How does one double-well lattice model give both displacive and order–disorder transitions?

Question

I have a lattice with one displacement xᵢ per cell, an on-site double well V(x) = −ax²/2 + bx⁴/4, and a coupling ¼ Σᵢⱼ Jᵢⱼ(xᵢ − xⱼ)² between cells. How can this single model give an Ising transition in one limit and a soft-mode transition in another? I would like to see the transition temperature, the transition entropy and the Curie constant derived for both. What does it take to get a Curie constant of order 1 × 10⁵ K from a cell the size of that of PbTiO₃?

Answer

The two cases are opposite limits of the ratio g = a/J(0), where J(0) = Σⱼ Jᵢⱼ is the total stiffness that ties one site to the others. Deep wells, g ≫ 1, give the order–disorder transition. Shallow wells, g ≪ 1, give the displacive one.

1. Model and conventions

Particles of mass m occupy the N sites of a rigid simple cubic lattice with cell volume v and periodic boundaries, and N → ∞. Each has one scalar displacement xᵢ and a momentum pᵢ. They obey classical statistical mechanics, and k is Boltzmann's constant. The Hamiltonian is

H = Σᵢ [pᵢ²/(2m) + V(xᵢ) − hxᵢ] + ¼ Σᵢⱼ Jᵢⱼ(xᵢ − xⱼ)².   (1)

The constants a and b in V are positive and independent of temperature. The double sum runs over ordered pairs, so each bond appears twice and carries the energy ½Jᵢⱼ(xᵢ − xⱼ)². The couplings have the symmetry of the lattice and a finite range. They are non-negative, positive between nearest neighbours, and Jᵢᵢ = 0. The model contains no other interaction between cells.

A displacement carries the dipole moment Qxᵢ, so a uniform electric field E exerts the force h = QE. With u = ⟨xᵢ⟩ the thermal mean displacement, the polarisation is P = Qu/v. All other polarisation is represented by a constant background permittivity ε∞. In SI units the relative permittivity is then

ε = ε∞ + χ,   χ = [Q²/(ε₀v)] ∂u/∂h at h = 0.   (2)

The Curie constant C is defined by χ = C/(T − Tc) above the transition temperature Tc.

Measure the site positions Rᵢ in lattice spacings, and define

J(q) = Σⱼ Jᵢⱼ exp[iq·(Rᵢ − Rⱼ)],   x(q) = N^(−1/2) Σⱼ xⱼ exp(−iq·Rⱼ).

Expanding the square in the coupling and transforming gives

¼ Σᵢⱼ Jᵢⱼ(xᵢ − xⱼ)² = ½J(0) Σᵢ xᵢ² − ½ Σᵢⱼ Jᵢⱼxᵢxⱼ = ½ Σ_q D(q)|x(q)|²,   (3)

where D(q) = J(0) − J(q) = Σⱼ Jᵢⱼ[1 − cos q·(Rᵢ − Rⱼ)]. This function vanishes as q² at the zone centre and is positive elsewhere in the Brillouin zone. An average over the zone is written ⟨…⟩_q.

Completing the square in the on-site potential gives

V(x) = (b/4)(x² − x₀²)² − ΔV,   x₀² = a/b,   ΔV = a²/(4b).

The minima lie at ±x₀, and ΔV is the barrier between them. At h = 0 the uniform states xᵢ = x₀ and xᵢ = −x₀ minimise the on-site energy and the coupling at once. They are therefore the ground states for every g, with polarisation of magnitude P₀ = Qx₀/v.

Now put xᵢ = x₀ξᵢ and θ = kT/[J(0)x₀²]. At h = 0 the potential energy U obeys

U/(kT) = [g/(4θ)] Σᵢ (ξᵢ² − 1)² + [1/(4θ)] Σᵢⱼ [Jᵢⱼ/J(0)](ξᵢ − ξⱼ)² + constant.   (4)

For a fixed shape Jᵢⱼ/J(0) of the coupling, the statistics of the ξᵢ thus depend on two numbers, the reduced temperature θ and the ratio g.

In both limits I use the Gibbs–Bogoliubov inequality: for any normalised trial distribution, the free energy is at most ⟨H⟩ − TS, with the mean energy and the entropy S evaluated in that distribution. The approximation consists in minimising this bound within a stated family of distributions. Let f(u) be the resulting free energy per site at given u, and s(u) = −∂f/∂T the entropy per site at fixed u. I define the transition entropy as

Δs = s(u = 0) − s(u = x₀),   (5)

the entropy lost per site on going from the unpolarised to the fully polarised state.

2. Deep wells: the Ising model

Let g → ∞ at fixed θ and fixed hx₀/(kT). The first term of (4) confines each ξᵢ to the neighbourhood of ±1. Writing ξ = ±(1 + ζ) gives (ξ² − 1)² = 4ζ² to leading order, so each well has the weight exp(−gζ²/θ). This is a Gaussian of variance θ/(2g) and area (πθ/g)^(1/2).

The variance tends to zero, while the coupling and field terms do not depend on g. By Laplace's method, each integral over ξᵢ becomes a sum over σᵢ = ±1, with those terms evaluated at xᵢ = x₀σᵢ. The Gaussian area and the momentum integral are the same for both wells. They add to the free energy a term independent of the σᵢ, which drops out of (2) and (5).

Since σᵢ² = 1, the term ½J(0) Σᵢ xᵢ² in (3) is a constant. What remains is the Ising Hamiltonian

H_Ising = −½x₀² Σᵢⱼ Jᵢⱼσᵢσⱼ − hx₀ Σᵢ σᵢ.   (6)

For the mean-field solution, take as trial distribution independent spins with mean μ = u/x₀. The two values of a spin then have probabilities (1 ± μ)/2, and ⟨σᵢσⱼ⟩ = μ² for i ≠ j. The entropy and free energy per site are

s = k[ln 2 − ½(1 + μ) ln(1 + μ) − ½(1 − μ) ln(1 − μ)],   (7)

f = −½J(0)x₀²μ² − hx₀μ − Ts.

Because ds/dμ = −k artanh μ, the condition ∂f/∂μ = 0 reads

μ = tanh{[J(0)x₀²μ + hx₀]/(kT)}.   (8)

The function tanh has unit slope at the origin and is concave for positive argument. At h = 0, equation (8) therefore has a non-zero solution when kT < J(0)x₀², and none otherwise. The mean-field transition temperature of the order–disorder limit, written T_od, is given by

kT_od = J(0)x₀² = J(0)a/b.   (9)

This is θ = 1, which lies within the limit taken. The ratio of thermal energy to barrier is kT_od/ΔV = 4/g ≪ 1. The particles sit near ±x₀ on both sides of the transition, and what becomes ordered is their choice of well.

Equation (7) gives s = k ln 2 at μ = 0 and s = 0 at μ = 1, so

Δs_od = k ln 2.   (10)

Above T_od, linearising (8) gives kTμ = kT_od μ + hx₀, and hence ∂u/∂h = x₀²/[k(T − T_od)]. Inserted in (2), this is a Curie–Weiss law with

C_od = Q²x₀²/(ε₀vk) = P₀²v/(ε₀k).   (11)

3. Shallow wells: the self-consistent harmonic crystal

For g ≪ 1 at fixed θ, the quartic term of (4) has a small coefficient and the coupling term is quadratic. I therefore take as trial distribution the thermal distribution of a harmonic crystal centred on u. With yᵢ = xᵢ − u, its Hamiltonian is

H_t = Σᵢ pᵢ²/(2m) + ½ Σ_q [r + D(q)]|y(q)|².

The variational parameters are u and the on-site stiffness r > 0. The normal modes have frequencies given by

mω²(q) = r + D(q).   (12)

Equipartition gives ⟨|y(q)|²⟩ = kT/[r + D(q)]. The variance of one displacement is the zone average of this:

δ² = ⟨yᵢ²⟩ = kT G(r),   G(r) = ⟨1/[r + D(q)]⟩_q.   (13)

The function G decreases as r increases. Each yᵢ is Gaussian with zero mean, so its odd moments vanish and ⟨yᵢ⁴⟩ = 3δ⁴. It follows that

⟨x²⟩ = u² + δ²,   ⟨x⁴⟩ = u⁴ + 6u²δ² + 3δ⁴.

For this trial distribution the Gibbs–Bogoliubov bound is the free energy of H_t plus the mean of H − H_t. A classical oscillator has the free energy kT ln[ħω/(kT)]. The coupling is unchanged by a uniform shift, so it cancels in the difference, leaving H − H_t = Σᵢ [V(xᵢ) − hxᵢ − ½ryᵢ²]. The bound per site is

f(u, r) = kT⟨ln[ħω(q)/(kT)]⟩_q − ½rδ² − ½a(u² + δ²) + ¼b(u⁴ + 6u²δ² + 3δ⁴) − hu.   (14)

Differentiate with respect to r. By (12) and (13) the first term gives ½kT G(r) = ½δ². This cancels the −½δ² from the explicit r in the second term. The remaining dependence is through δ²:

∂f/∂r = ½[−a + 3b(u² + δ²) − r] ∂(δ²)/∂r.

The factor ∂(δ²)/∂r is negative, and the bracket decreases with r. A zero of the bracket is therefore the minimum of f in r. If the bracket is negative for all r > 0, the lowest value of f is approached as r → 0. At a zero, since D(0) = 0,

mω²(0) = r = −a + 3b⟨x²⟩.   (15)

The right-hand side is ⟨V″(x)⟩, the curvature of the double well averaged over the thermal motion. In units with m = 1, the result reads ω²(0) = −a + 3b⟨x²⟩.

The condition ∂f/∂u = 0 gives the equation of state,

u(−a + bu² + 3bδ²) = h.   (16)

4. The soft mode and its temperature

In the unpolarised state u = 0, equations (13) and (15) combine to

r = −a + 3bkT G(r).   (17)

The left side increases with r and the right side decreases. There is thus a single positive root when 3bkT G(0) > a, and none otherwise. The average G(0) is finite in three dimensions, because the 1/q² behaviour of 1/D(q) is offset by the volume element 4πq² dq.

On cooling, the root falls continuously to zero. It reaches zero at the temperature T_d given by

kT_d = a/[3bG(0)] = (a/3b) / ⟨1/[J(0) − J(q)]⟩_q.   (18)

At T_d the zone-centre frequency vanishes and ⟨x²⟩ = a/(3b) = x₀²/3. Above T_d, the thermal motion makes the averaged curvature positive, although the curvature at x = 0 is −a.

Define the pure number W = J(0)G(0), which depends on the shape of the coupling and not on its strength. Since Jᵢᵢ = 0, the zone average of D(q) is J(0), and Jensen's inequality for the convex function 1/D gives W ≥ 1. In terms of W,

kT_d = J(0)x₀²/(3W),   kT_d/ΔV = 4/(3Wg).   (19)

The temperature T_d corresponds to θ = 1/(3W), which is independent of g. For g → 0 the thermal energy at T_d therefore far exceeds the barrier.

The stiffness r also fixes the static response. Equation (15) contains u through u², so r and δ² have no term linear in u. Linearising (16) about u = 0 then gives

∂u/∂h = 1/r,   χ = Q²/(ε₀vr) = Q²/[ε₀vmω²(0)].   (20)

The susceptibility thus diverges as the mode softens.

5. The limit g → 0: Landau free energy, entropy and Curie constant

Put t = (T − T_d)/T_d, so that (18) becomes 3bkT G(0) = a(1 + t). Let g → 0 at fixed t and fixed u/x₀.

Since G(r) ≤ G(0), equation (15) shows that the minimising r is at most the larger of 0 and at + 3bu². Hence r/a stays bounded, and r/J(0) = g·r/a tends to zero. It follows that G(r)/G(0) → 1 and

δ² → kT G(0) = (a/3b)(1 + t).   (21)

The first two terms of (14) differ from their value at r = 0 by

½kT [∫₀ʳ G(r′) dr′ − rG(r)].

Because G decreases, this lies between 0 and ½kTr[G(0) − G(r)]. The upper bound equals

(a²/b)(r/a)(1 + t)[1 − G(r)/G(0)]/6.

It vanishes in the limit when measured in units of a²/b, which is the scale of the on-site terms in (14). The first two terms therefore lose their dependence on u.

In the other terms, (21) turns the coefficient of u² into −a/2 + (3/2)bδ² = at/2. Collecting everything independent of u in f₀(T) leaves

f(u) = f₀(T) + ½a[(T − T_d)/T_d]u² + ¼bu⁴ − hu.   (22)

This is a Landau free energy whose coefficients are fixed by the lattice model. At h = 0 its minimum lies at u = 0 above T_d, and at

u² = x₀²(1 − T/T_d)

below T_d. In this limit T_d is therefore the temperature of a continuous transition, in which the centre of the Gaussian distribution moves away from zero. Equation (15) becomes mω²(0) = at + 3bu², so

mω²(0) = a(T − T_d)/T_d for T > T_d,
mω²(0) = 2a(T_d − T)/T_d for T < T_d.   (23)

Differentiating (22) with respect to T at fixed u gives s(u) = s(0) − au²/(2T_d). Definition (5) and equation (19) then yield

Δs_d = ax₀²/(2T_d) = (3/2)Wg k.   (24)

This is also the entropy of ordering released between T = 0 and T_d, since u² falls from x₀² to zero over that interval. It is proportional to g, and so is small compared with k ln 2.

Above T_d, inserting r = at in (20) gives a Curie–Weiss law with

C_d = Q²T_d/(ε₀va) = [P₀²v/(ε₀k)] / (3Wg).   (25)

The second form uses kT_d/(ax₀²) = 1/(3Wg), which follows from (19).

6. The Curie–Weiss range at small but finite g

Now take a coupling J₁ to each of the six nearest neighbours and none to other sites. Then J(0) = 6J₁ and

D(q) = 2J₁(3 − cos q₁ − cos q₂ − cos q₃),

where q₁, q₂, q₃ are the Cartesian components of q. Near the zone centre D(q) ≈ J₁q². The number W is Watson's integral for the simple cubic lattice, with the known value

W = √6 Γ(1/24)Γ(5/24)Γ(7/24)Γ(11/24)/(32π³) = 1.516.

From (13), G(0) − G(r) = ⟨r/[D(D + r)]⟩_q. For r ≪ J₁ the leading contribution comes from q of order (r/J₁)^(1/2). To leading order, D can therefore be replaced by J₁q² and the integral extended over all q:

G(0) − G(r) ≈ [1/(2π²)] ∫₀^∞ r dq/[J₁(J₁q² + r)] = √r/(4πJ₁^(3/2)).

Dividing by G(0) = W/(6J₁) gives

G(r)/G(0) ≈ 1 − κ[r/J(0)]^(1/2),   κ = 6^(3/2)/(4πW) = 0.771.

Equation (17) for the unpolarised state can be written r/a = (1 + t)G(r)/G(0) − 1. With the expansion above it becomes

r/a = t − 2η(r/a)^(1/2),   η = ½κ(1 + t)√g.

This is a quadratic equation for (r/a)^(1/2). For t > 0 its positive root gives

r = a[(t + η²)^(1/2) − η]².   (26)

For t ≫ η² this reduces to r = at, the Curie–Weiss form.  Within the Gaussian approximation, the Curie–Weiss law thus requires t ≫ η², and the interval next to T_d that it excludes shrinks in proportion to g.

7. The two limits compared

Deep wells (g → ∞, independent-spin trial distribution):

kTc = J(0)a/b
Δs = k ln 2
C = P₀²v/(ε₀k)

Shallow wells (g → 0 at fixed t, Gaussian trial distribution):

kTc = J(0)a/(3Wb)
Δs = (3/2)Wg k
C = P₀²v/(3Wg ε₀k)

Both sets rest on the premises of section 1: classical statistics, a scalar displacement, and a rigid three-dimensional lattice with couplings of finite range.

At equal P₀ and v, the displacive Curie constant exceeds the order–disorder one by the factor 1/(3Wg). Multiplying (24) by (25) removes g, and (10) and (11) give a product of the same form:

C_d Δs_d = P₀²v/(2ε₀),   C_od Δs_od = (ln 2) P₀²v/ε₀.   (27)

The small entropy and the large Curie constant of the displacive limit have one origin. The temperature slope a/T_d of the stiffness in (22) multiplies the entropy in (24) and divides the Curie constant in (25).

8. Numbers for a model with the cell of PbTiO₃

The compiled lattice constants of tetragonal PbTiO₃ at 300 K are 3.904 Å and 4.152 Å (listed by Wikipedia). The square of the first times the second is the cell volume, v = 63.3 Å³, which I assign to the cubic cell of the model. For the background I use the compiled mean high-frequency dielectric constant, ε∞ = 6.25 (He 2017).

The remaining parameters are assumed round values, chosen to give a Curie constant of the order you ask about:

a = 0.3 eV/Å²
b = 30 eV/Å⁴
J₁ = 5 eV/Å², between nearest neighbours
Q = 4 elementary charges
m = 50 amu

The results below are therefore properties of this model, and not of PbTiO₃ itself.

The parameters give J(0) = 30 eV/Å² and g = 0.010, so the wells are shallow. The minima lie at ±x₀ with x₀ = 0.10 Å, the barrier is ΔV = 0.75 meV, and the ground-state polarisation is P₀ = 0.101 C/m².

Equation (19) gives T_d = 765 K, at which the thermal energy is 88 times the barrier. The limiting formulas (24) and (25) give

Δs_d = 0.0227 k per cell,   C_d = 1.17 × 10⁵ K.

The entropy is 3.3 % of k ln 2.

At T = 1000 K the reduced temperature is t = 0.307, and the Curie–Weiss law gives ε = ε∞ + C_d/(T − T_d) = 503. At the same temperature η = 0.0504, and (26) gives a stiffness r = 0.0767 eV/Å², which is 0.83 times the limiting value at. With this stiffness, (20) raises the permittivity to ε = 603, and (15) gives a soft-mode energy ħω(0) = 2.53 meV.

A deep-well crystal with the same v and P₀ has, by (11), C_od = 5310 K. This is smaller than C_d by the factor 1/(3Wg) = 22.0. To reach a Curie constant equal to C_d, it would need P₀ = 0.475 C/m², and its transition entropy would still be k ln 2.

The comparison of (11) with (25) is drawn in the figure, which shows χ against t for both crystals with the same v and P₀ and with both transition temperatures set to 765 K. On logarithmic axes the two Curie–Weiss laws are parallel lines, a factor 22.0 apart. The Gaussian result from (20) and (26) for g = 0.010 approaches the upper line for t ≫ η² and rises well above it closer to the transition, where η² ≈ 0.0015.

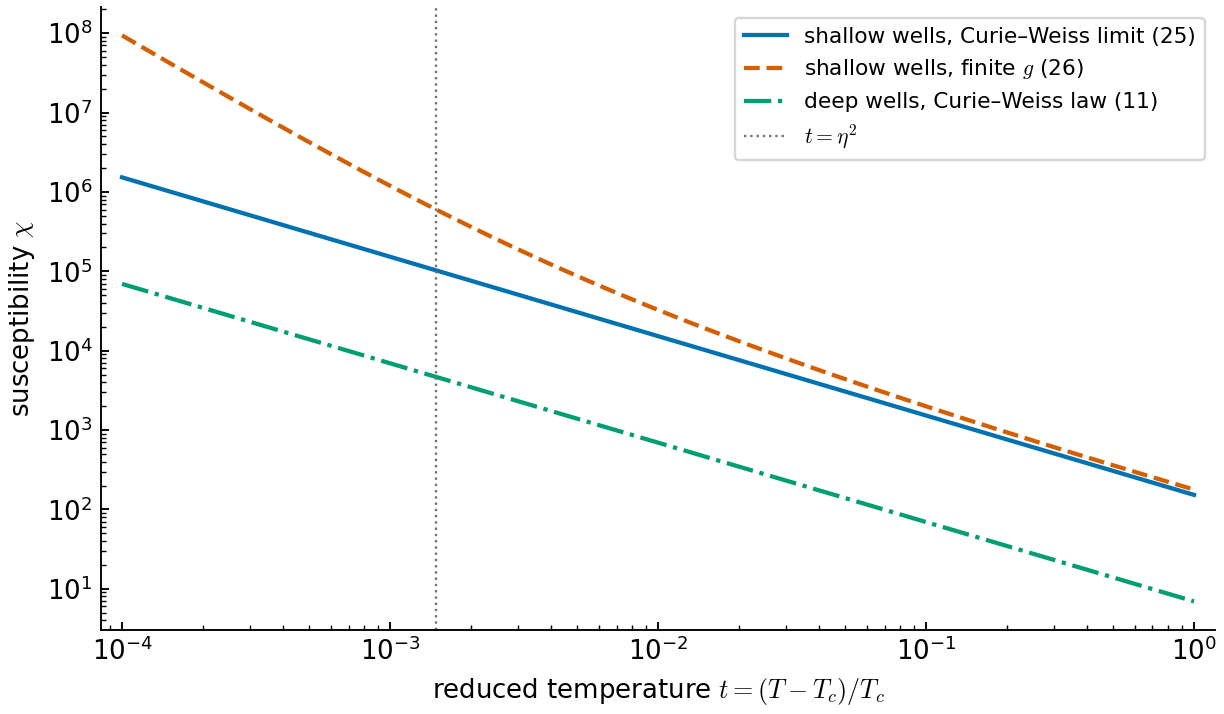

A Curie constant of order 1 × 10⁵ K in a cell of this size can thus arise in either limit, depending on P₀. The quantity that separates the two is ε₀kC/(P₀²v), which equals 1 in the deep-well limit and 1/(3Wg) in the shallow-well limit. The latter formula gives 22.0 for the assumed parameters.